# Threshold width for the growth of small thermal disturbances when the heat comes from separate emitters

## The result and where the assumption enters

Let $x$ run across the parallel emitter stripes of a bipolar transistor of width $W$. The temperature is taken as uniform along the stripes and through the silicon layer. With heat capacity $c$, heating $p$ and cooling coefficient $h$, all per area, and sheet heat conductance $K$,

$$c\,\frac{\partial T}{\partial t}=K\frac{\partial^2T}{\partial x^2}+p-h(T-T_s),$$

where $T_s$ is the fixed substrate temperature. The edges $x=0$ and $x=W$ are insulated. All emitters share one base-emitter voltage. The collector-emitter voltage is fixed, so $p$ is proportional to the local current density. The external circuit fixes the total current.

Write $g=\partial p/\partial T$ at fixed voltages. **The assumption examined here is that $p$ and $g$ are spread evenly over the width.** A small disturbance $\cos(m\pi x/W)\,e^{\sigma t}$ with $m\ge1$ then leaves the total current unchanged, so the base-emitter voltage stays put and

$$c\sigma=g-h-K\left(\frac{m\pi}{W}\right)^2 .$$

For $m=0$ the fixed current holds the heating fixed, and the disturbance decays with $c\sigma=-h$. The pattern $m=1$ is therefore the first to grow. It does so when $g>h$ and

$$W>W_0=\pi\sqrt{\frac{K}{g-h}} .$$

The even spread makes $g$ a constant, so that a pure cosine solves the equation and leaves the total current unchanged.

## Dropping the assumption

Now let the heat arise in $N\ge2$ identical stripes of width $w$ and pitch $d$, with filled fraction $s=w/d$. Each stripe sits in the middle of its cell, so $W=Nd$. Keep $K$, $h$ and $c$ uniform. Let the local slope be $g/s$ throughout each stripe and zero in the gaps. Its average over the width is still $g$, which makes the comparison with $W_0$ a fair one. The response to the base-emitter voltage is likewise taken as constant within the stripes.

**Step 1: use the periodicity.** Reflection at the insulated edges continues the device into a periodic chain. A disturbance $\theta(x)$ of wave number $k=m\pi/W$ obeys

$$\theta(x+d)+\theta(x-d)=2\cos(kd)\,\theta(x).$$

Summing this over all stripes of the mirrored chain shows that the total current is unchanged unless $\cos kd=1$. For such patterns the base-emitter voltage again stays put.

**Step 2: solve at the threshold.** With $\sigma=0$, the disturbance satisfies $\theta''=-\alpha^2\theta$ in a stripe and $\theta''=\kappa^2\theta$ in a gap, where

$$\alpha^2=\frac{g}{sK}-\frac hK,\qquad \kappa^2=\frac hK .$$

Temperature and heat flow are continuous at the boundaries. The pair $(\theta,\theta')$ is carried across one cell by the matrix

$$M=\begin{pmatrix}\cosh\kappa b&\kappa^{-1}\sinh\kappa b\\ \kappa\sinh\kappa b&\cosh\kappa b\end{pmatrix}\begin{pmatrix}\cos\alpha w&\alpha^{-1}\sin\alpha w\\-\alpha\sin\alpha w&\cos\alpha w\end{pmatrix},$$

with $b=d-w$. Because $\det M=1$, the Cayley–Hamilton theorem gives $M+M^{-1}=(\operatorname{tr}M)\,I$, with $I$ the unit matrix. Comparison with step 1 yields $\operatorname{tr}M=2\cos kd$, or

$$\cos kd=\cosh\kappa b\,\cos\alpha w-\frac{\alpha^2-\kappa^2}{2\alpha\kappa}\,\sinh\kappa b\,\sin\alpha w .$$

**Step 3: expand in the pitch.** Hold $s$, $g$, $h$ and $K$ fixed and set $q^2=(g-h)/K$. The right-hand side becomes

$$1-\frac{q^2d^2}{2}+\frac{d^4}{24}\left[q^4-(1-s)^2\frac{g^2}{K^2}\right]+O(d^6),$$

while the left-hand side is $1-\frac{k^2d^2}{2}+\frac{k^4d^4}{24}+O(d^6)$. The second-order terms give $k^2=q^2+O(d^2)$. The difference between $k^4$ and $q^4$ therefore does not enter at the next order, and

$$k^2=\frac{g-h}{K}+\frac{1}{12}\frac{(1-s)^2g^2d^2}{K^2}+O(d^4).$$

**Step 4: return to the width.** Among the disturbances with $\cos kd\neq1$, the smallest wave number, $k=\pi/W$, grows first. This follows from the theory of Hill's equation, by which the largest $\sigma$ at each $k$ falls as $k$ rises from 0 to $\pi/d$. Setting $W=\pi/k$ gives the threshold

$$\boxed{W_{\min}=W_0\left[1-\frac{(1-s)^2g^2d^2}{24(g-h)K}\right]+O(d^4)}$$

The correction vanishes for $s=1$, where the stripes merge. For $s<1$ it is negative: at the same average slope $g$, separate emitters lower the threshold width.

The patterns with $\cos kd=1$, alike in every cell, need their own check. Fixed total current removes the stripe average of the temperature disturbance from the heating response. By Wirtinger's inequality, conduction then outweighs the remaining response if $gwd<\pi^2K$, and these patterns decay.

## Why the correction has this sign

Within one cell, let the slowly varying part of the disturbance be $\Theta$ and add a ripple $r$ of zero mean. To leading order in $d$,

$$Kr''=-[g(x)-g]\,\Theta .$$

Multiply by $r$ and average over the cell, integrating by parts:

$$\langle g(x)\,r\rangle=\frac{K\langle r'^2\rangle}{\Theta}.$$

Averaged over a stripe, the ripple has the sign of $\Theta$, so it adds heating of that sign. The gradient $r'$ is a triangular wave of amplitude $\frac{1}{2}(1-s)gd\,\Theta/K$, and its mean square is one third of the squared amplitude. The effective slope is therefore

$$g_{\text{eff}}=g+\frac{1}{12}\frac{(1-s)^2g^2d^2}{K}.$$

Putting $g_{\text{eff}}$ in place of $g$ in $Kk^2=g-h$ reproduces step 3.

## Size in a multi-emitter silicon-germanium transistor

Take a model transistor in a silicon layer on an insulator. The thin silicon-germanium base is left out of the lateral heat conduction.

| Quantity | Value | Basis |
|---|---:|---|
| Emitter pitch $d$ | 7 µm | given |
| Stripe width $w$ | 1 µm | given |
| Silicon layer thickness | 1 µm | given |
| Average heating $p$ | 10000 W/cm² | given |
| Silicon thermal conductivity | 130 W/(m K) | compiled value, Ioffe Institute, temperature not stated |
| Cooling coefficient $h$ | 100 W/(cm² K) | assumed |
| Relative slope $a=g/p$ | 0.02 K⁻¹ | assumed |

Conductivity times thickness gives $K=$ 1.30 × 10⁻⁴ W/K. The heating slope is $g=ap=$ 200 W/(cm² K), which exceeds $h$. The condition $gwd<\pi^2K$ is also met.

| Treatment of the heating | Threshold width |
|---|---:|
| Evenly spread, $W_0$ | 35.8 µm |
| Stripes, first correction | 34.2 µm |
| Stripes, unexpanded condition for $\cos kd$ | 34.2 µm |

The first correction lowers the threshold by 4.6 percent. The corrected width differs from that of the unexpanded condition by 0.02 percent.

This shift changes the permitted number of emitters. Five emitters occupy 35 µm, which lies below $W_0$ but above the corrected threshold. Their growth rate shows the same reversal:

- **Evenly spread heating:** $c\sigma=$ −4.7 W/(cm² K), so the disturbance decays.
- **Heating in stripes:** replacing $h$ by $h+c\sigma$ in the unexpanded condition and setting $k=\pi/W$ for five emitters gives $c\sigma=$ 5.1 W/(cm² K), so the disturbance grows.

Four emitters remain below both thresholds. In this model, the largest number of emitters stable against small lateral disturbances at the stated average heating is therefore four, whereas the evenly spread formula would permit five.

The line for the width of five emitters, $5d$, crosses the threshold for heating in stripes at a smaller pitch than it crosses $W_0$. Both thresholds are plotted against the pitch $d$ at a fixed stripe width of 1 µm and an average heating of 10000 W/cm², with the layer thickness, conductivity, $h$ and $a$ as tabulated and the stripe threshold taken from the unexpanded condition. At the given pitch of 7 µm, the five-emitter line lies between the two thresholds.

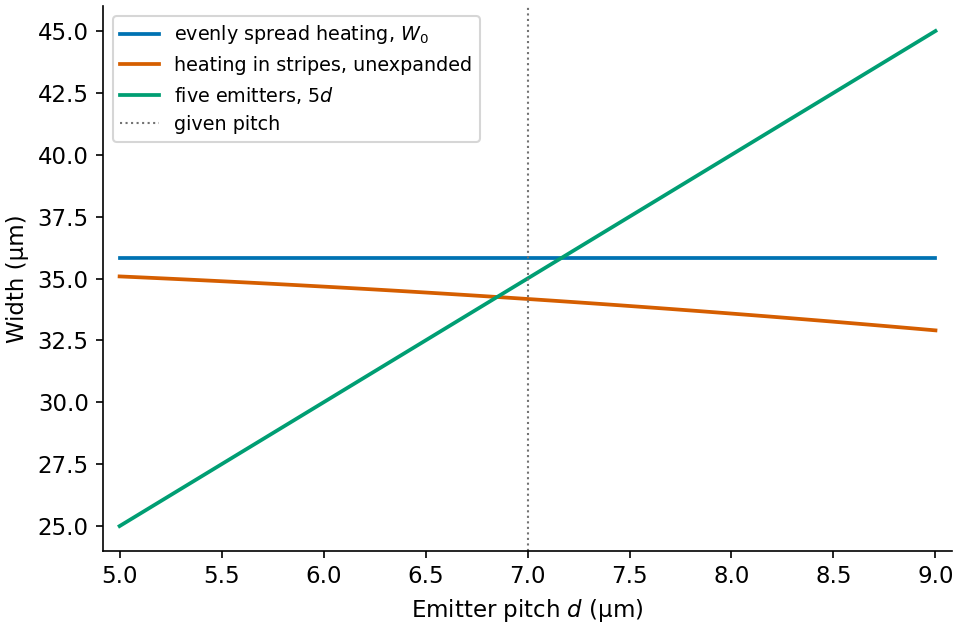

